# A four-state model of the vacuum coupling rate

A metal nanobeam beside a coplanar resonator forms a capacitor whose gap changes as the beam moves. The vacuum coupling rate $g_0$ measures how strongly one microwave photon acts on the beam, in units set by the zero-point motion. Two photon-number states and two phonon-number states suffice to obtain it in closed form.

## Circuit and conventions

The resonator is represented by one lossless mode with inductance $L$. The beam is represented by a rigid plate of effective mass $m_{\rm eff}$ and mechanical angular frequency $\Omega$. Its displacement $x$ is positive when the gap closes, so the gap is $d-x$, and $x=0$ is the point of zero elastic force. The gap is a vacuum parallel-plate capacitor of area $A$ without fringing fields, and no static voltage is applied. A fixed capacitance $C_s$ lies in parallel:

$$
C(x)=C_s+\frac{C_g}{1-x/d},\qquad C_g=\frac{\varepsilon_0A}{d},\qquad C\equiv C(0)=C_s+C_g,\qquad p=\frac{C_g}{C}.
$$

Thus $p$ is the fraction of the total capacitance that resides in the gap at $x=0$. With charge $q$, flux $\phi$ and mechanical momentum $P$, the Hamiltonian is

$$
H=\frac{\phi^2}{2L}+\frac{q^2}{2C(x)}+\frac{P^2}{2m_{\rm eff}}+\frac{m_{\rm eff}\Omega^2x^2}{2}.
$$

The inverse capacitance can be rewritten without approximation as

$$
\frac1{C(x)}=\frac1C\left[1-\frac{p\,x/d}{1-(1-p)x/d}\right].
$$

Keeping the term linear in $x$ gives the interaction

$$
V=-\frac{p}{d}\,x\,\frac{q^2}{2C}.
$$

For $p=1$ the inverse capacitance is itself linear in $x$, and this step drops nothing. For $p<1$ the next term is smaller than the linear one by the factor $(1-p)x/d$.

## Matrix elements

Let $\omega_c=1/\sqrt{LC}$ and $q=\sqrt{\hbar\omega_cC}\,y$, where $y$ is the dimensionless oscillator coordinate. Then $q^2/2C=\hbar\omega_c y^2/2$. In the photon-number states $n=0,1$,

$$
\langle n|y^2|n\rangle=n+\tfrac12,\qquad \langle 0|y^2|1\rangle=0 .
$$

The second element vanishes by parity. The mechanical coordinate is

$$
x=x_{\rm zpf}(b+b^\dagger),\qquad x_{\rm zpf}=\sqrt{\frac{\hbar}{2m_{\rm eff}\Omega}},
$$

so its matrix element between the phonon states $m=0$ and $m=1$ is $x_{\rm zpf}$.

The order of operations matters: $q$ is squared first and the result is then restricted to $n=0,1$. The element $\langle1|y^2|1\rangle$ contains a contribution through $n=2$. If the two-level matrix of $y$ were squared instead, the result would be $1/2$ for both photon numbers, and the photon-dependent coupling would be lost.

## Closed solution

In the four states $|n,m\rangle$ the Hamiltonian separates into two blocks, one for each photon number:

$$
H_n=\hbar\omega_c\left(n+\tfrac12\right)\mathbb 1+\hbar
\begin{pmatrix}\Omega/2&-\lambda_n\\-\lambda_n&3\Omega/2\end{pmatrix},
\qquad
\lambda_n=\frac{p\,\omega_c x_{\rm zpf}}{2d}\left(n+\tfrac12\right).
$$

The vacuum coupling rate is the change of this matrix element when one photon is added:

$$
\boxed{\,g_0=\lambda_1-\lambda_0=\frac{p\,\omega_c\,x_{\rm zpf}}{2d}\,}
$$

The eigenvalues are

$$
E_{n,\pm}=\hbar\omega_c\left(n+\tfrac12\right)+\hbar\Omega\pm\hbar\sqrt{\frac{\Omega^2}{4}+\lambda_n^2}.
$$

Let $s_n=(E_{n,+}-E_{n,-})/\hbar$. Since $\lambda_0=g_0/2$ and $\lambda_1=3g_0/2$,

$$
s_0^2=\Omega^2+g_0^2,\qquad s_1^2=\Omega^2+9g_0^2,\qquad
g_0=\sqrt{\frac{s_1^2-s_0^2}{8}} .
$$

The spectrum of the four-state model therefore returns the magnitude of the coupling without an expansion in $g_0/\Omega$.

## Comparison with the general statement

For a beam held at fixed $x$, the resonator has frequency $\omega_c(x)=1/\sqrt{LC(x)}$ and energy $\hbar\omega_c(x)(n+\tfrac12)$. The term linear in $x$, with $x$ replaced by its matrix element $x_{\rm zpf}$, gives

$$
g_0=-x_{\rm zpf}\left.\frac{d\omega_c}{dx}\right|_{0}
=\frac{\omega_c}{2C}\left.\frac{dC}{dx}\right|_{0}x_{\rm zpf}.
$$

Here $dC/dx|_0=C_g/d=pC/d$, which reproduces the boxed result. The factor $1/2$ comes from the square root in $\omega_c(x)$. In the four-state calculation it comes from the equal division of the mean energy between capacitor and inductor.

The part of the interaction that depends on photon number is $-\hbar g_0a^\dagger a(b+b^\dagger)$, where $a$ annihilates a photon. Choosing $x$ positive for an opening gap reverses its sign and leaves the magnitude unchanged.

The energies, unlike the coupling, depend on the truncation. With all phonon states retained and the photon number held fixed, completing the square gives

$$
\hbar\Omega\left(b^\dagger b+\tfrac12\right)-\hbar\lambda_n(b+b^\dagger)
=\hbar\Omega\left(c^\dagger c+\tfrac12\right)-\frac{\hbar\lambda_n^2}{\Omega},
\qquad c=b-\frac{\lambda_n}{\Omega}.
$$

The level spacing is then $\hbar\Omega$ for either photon number, so the difference between $s_1$ and $s_0$ belongs to the two-phonon-state truncation. The lower level of each block nevertheless has the same shift to second order, $-\hbar\lambda_n^2/\Omega$. The matrix elements $\lambda_n$ are identical in both descriptions.

## Numbers for a model nanobeam

All inputs in the following table are assumed parameters of a model device.

| Assumed quantity | Value |
|---|---|
| Beam length facing the resonator | 50 µm |
| Height of the facing side | 0.2 µm |
| Gap $d$ | 100 nm |
| Parallel capacitance $C_s$ | 80 fF |
| Inductance $L$ | 9 nH |
| Effective mass $m_{\rm eff}$ | 10⁻¹⁴ kg |
| Mechanical frequency $\Omega/2\pi$ | 2 MHz |

The area $A$ is the product of the first two entries. The formulas above give:

| Derived quantity | Value |
|---|---|
| Gap capacitance $C_g$ | 0.885 fF |
| Participation $p$ | 0.0109 |
| Resonator frequency $\omega_c/2\pi$ | 5.90 GHz |
| Zero-point amplitude $x_{\rm zpf}$ | 20.5 fm |
| Frequency pull $p\omega_c/(4\pi d)$ | 0.323 MHz/nm |
| Coupling $g_0/2\pi$ | 6.61 Hz |

At $x=x_{\rm zpf}$, the ratio of the next term in $1/C(x)$ to the linear term is 2.03 × 10⁻⁷. In the four-state spectrum, the difference of the two splittings follows from

$$
s_1-s_0=\frac{8g_0^2}{s_1+s_0},
$$

which gives $(s_1-s_0)/2\pi$ = 8.75 × 10⁻⁵ Hz. This form avoids subtracting two nearly equal numbers.

## Dependence on the gap

Let $d$ vary while $L$, $C_s$, $A$, $m_{\rm eff}$ and $\Omega$ stay fixed. Both $p$ and $\omega_c$ then change. Substitution of their definitions gives

$$
g_0=\frac{\varepsilon_0A\,x_{\rm zpf}}{2d^2\sqrt L\,C^{3/2}},
\qquad
\frac{d\ln g_0}{d\ln d}=-2+\frac{3p}{2}.
$$

The local exponent tends to $-2$ for $p\to0$ and equals $-1/2$ for $p=1$. Halving the gap doubles $C_g$ and changes $C$ to $C(1+p)$, so $g_0$ is multiplied by $4(1+p)^{-3/2}$. For the model nanobeam this factor is 3.94.

How steeply does the coupling fall as the gap widens? The plot shows $g_0/2\pi$ against $d$ for three parallel capacitances $C_s$, with $L$, $A$, $m_{\rm eff}$ and $\Omega$ fixed at the values of the model nanobeam. Without parallel capacitance the coupling falls as $d^{-1/2}$, with the model's $C_s$ it falls nearly as $d^{-2}$, and the curve between them bends from the shallow slope towards the steep one as $p$ decreases.

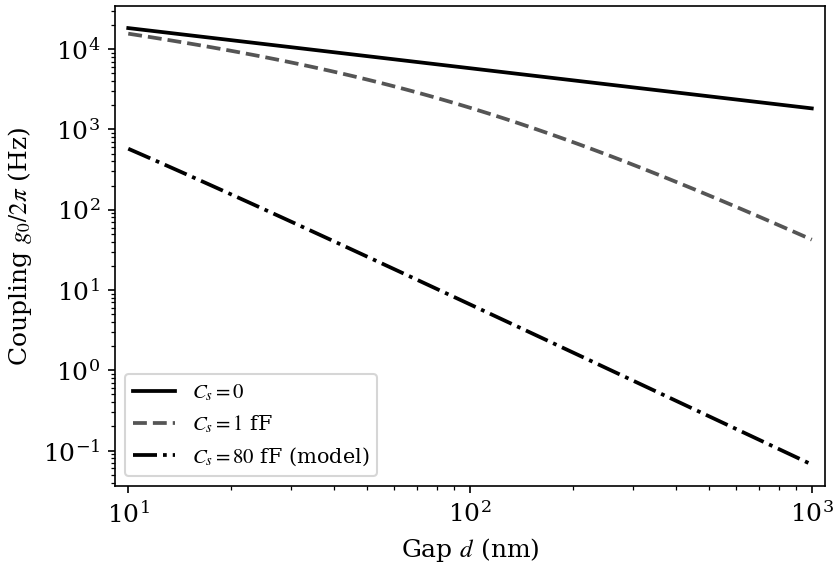

